# Ferromagnetic resonance of a uniaxial film with two anisotropy constants

## Statement

A film has normal $\hat z$, magnetization $M_s\mathbf m$ with $|\mathbf m|=1$, and applied field $\mathbf H$; write $\mathbf B=\mu_0\mathbf H$. Its energy density is, up to a constant,

$$w=-M_s\,\mathbf B\cdot\mathbf m+K_1(1-m_z^2)+K_2(1-m_z^2)^2 .$$

The shape term is included through $K_1=K_u-\tfrac12\mu_0M_s^2$, where $K_u$ is the first-order constant without it. Define

$$B_1=\frac{2K_1}{M_s},\qquad B_2=\frac{2(K_1+2K_2)}{M_s}.$$

For undamped, uniform, small motion about saturation, the angular frequencies are

$$\omega_\perp=\gamma(B+B_1)\quad(\mathbf B\parallel\hat z,\ B+B_1>0),$$

$$\omega_\parallel^2=\gamma^2B(B-B_2)\quad(\mathbf B\perp\hat z,\ B>0,\ B>B_2).$$

A straight-line fit of $\omega_\perp$ against $B$ gives $\gamma$ and $B_1$. A straight-line fit of $\omega_\parallel^2/B$ against $B$ gives $\gamma^2$ and $B_2$. With $M_s$ known,

$$K_1=\tfrac12M_sB_1,\qquad K_2=\tfrac14M_s(B_2-B_1).$$

## Smallest model: one moment

One unit vector $\mathbf m$ has two independent transverse components, which suffice for one resonance. With $\gamma=g\mu_B/\hbar>0$, its equation of motion is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff},\qquad
\mathbf B_{\rm eff}=-\frac1{M_s}\frac{\partial w}{\partial\mathbf m}
=\mathbf B+\frac{2m_z}{M_s}\left[K_1+2K_2(1-m_z^2)\right]\hat z .$$

**Field along the normal.** Near $\mathbf m=\hat z$, the term in $K_2$ is of second order in $m_x,m_y$. To first order,

$$\frac{d}{dt}\begin{pmatrix}m_x\\m_y\end{pmatrix}
=\gamma\begin{pmatrix}0&-(B+B_1)\\B+B_1&0\end{pmatrix}
\begin{pmatrix}m_x\\m_y\end{pmatrix}.$$

The eigenvalues are $\pm i\gamma(B+B_1)$, which proves the first law.

**Field in the plane.** Let $\mathbf B=B\hat x$. Near $\mathbf m=\hat x$, $1-m_z^2$ equals 1 to first order, so $\mathbf B_{\rm eff}=(B,0,B_2m_z)$ and

$$\frac{d}{dt}\begin{pmatrix}m_y\\m_z\end{pmatrix}
=\gamma\begin{pmatrix}0&-(B-B_2)\\B&0\end{pmatrix}
\begin{pmatrix}m_y\\m_z\end{pmatrix}.$$

The eigenvalues $\lambda$ satisfy $\lambda^2=-\gamma^2B(B-B_2)$, which proves the second law.

**Stability.** To second order, the energy above equilibrium is $\tfrac12M_s(B+B_1)(m_x^2+m_y^2)$ in the first geometry and $\tfrac12M_s[Bm_y^2+(B-B_2)m_z^2]$ in the second. The stated inequalities make both forms positive, so each saturated state is a local energy minimum.

## Numbers

Take a model multilayer of Co/Pt type with assumed parameters $M_s=$ 10⁶ A/m, $K_1=$ 1.5 × 10⁵ J/m³, $K_2=$ 5 × 10⁴ J/m³ and $g=$ 2.2. The magnetization and energy densities refer to the volume of the magnetic layers. Then $B_1=$ 0.300 T and $B_2=$ 0.500 T. Both fields in the table exceed $B_2$.

| $B$ (T) | $\omega_\perp/2\pi$ (GHz) | $\omega_\parallel/2\pi$ (GHz) |
|---|---|---|
| 1 | 40.03 | 21.77 |
| 2 | 70.82 | 53.33 |

Let $a,b$ label the two rows and let $q=\omega_\parallel^2/B$. The lines through the two points give

$$B_1=\frac{\omega_{\perp a}B_b-\omega_{\perp b}B_a}{\omega_{\perp b}-\omega_{\perp a}},\qquad
B_2=\frac{q_bB_a-q_aB_b}{q_b-q_a}.$$

Evaluated with the unrounded frequencies, they return $K_1=$ 1.50 × 10⁵ J/m³ and $K_2=$ 50000 J/m³, the values put in.

Which field direction reveals $K_2$? The resonance frequencies are plotted against $B$ for the assumed $M_s$, $K_1$ and $g$, with the in-plane frequency shown both for $K_2=$ 5 × 10⁴ J/m³ and for $K_2=0$. The second constant lowers the in-plane curve, which reaches zero at $B=B_2=$ 0.500 T, whereas the straight line for field along the normal does not depend on $K_2$.

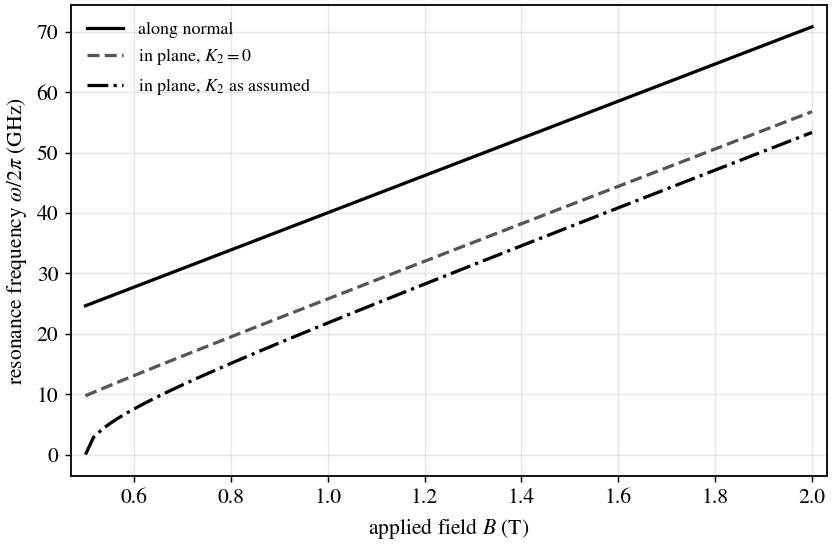

## Comparison with the general film

Let the film consist of identical, laterally infinite magnetic layers, each uniformly magnetized. The demagnetizing field in each layer is $-\mu_0M_sm_z\hat z$, and a uniform layer produces no stray field outside itself. The shape term is therefore the same in every layer.

Let exchange add the field $\sum_j b_{ij}\mathbf m_j$ to layer $i$. If all $\mathbf m_j=\mathbf m$, its torque is proportional to $\mathbf m\times\mathbf m=0$. Every layer then obeys the one-moment equation, so the model gives the frequency of the film's uniform motion exactly under these premises.

Two layers with mutual exchange field $B_J\mathbf m_j$ show this explicitly. For in-plane field, their in-phase and opposite-phase modes satisfy

$$\left(\frac{\omega_+}{\gamma}\right)^2=B(B-B_2),\qquad
\left(\frac{\omega_-}{\gamma}\right)^2=(B+2B_J)(B-B_2+2B_J).$$

The second result follows because opposite transverse deviations add $2B_J$ to both restoring fields. For an assumed $B_J=$ 0.1 T and $B=$ 1 T, diagonalization gives $\omega_+/2\pi=$ 21.77 GHz, equal to the one-moment value in the table, and $\omega_-/2\pi=$ 28.22 GHz. Exchange shifts the opposite-phase mode and leaves the uniform resonance, and hence the extracted $K_1$ and $K_2$, unchanged.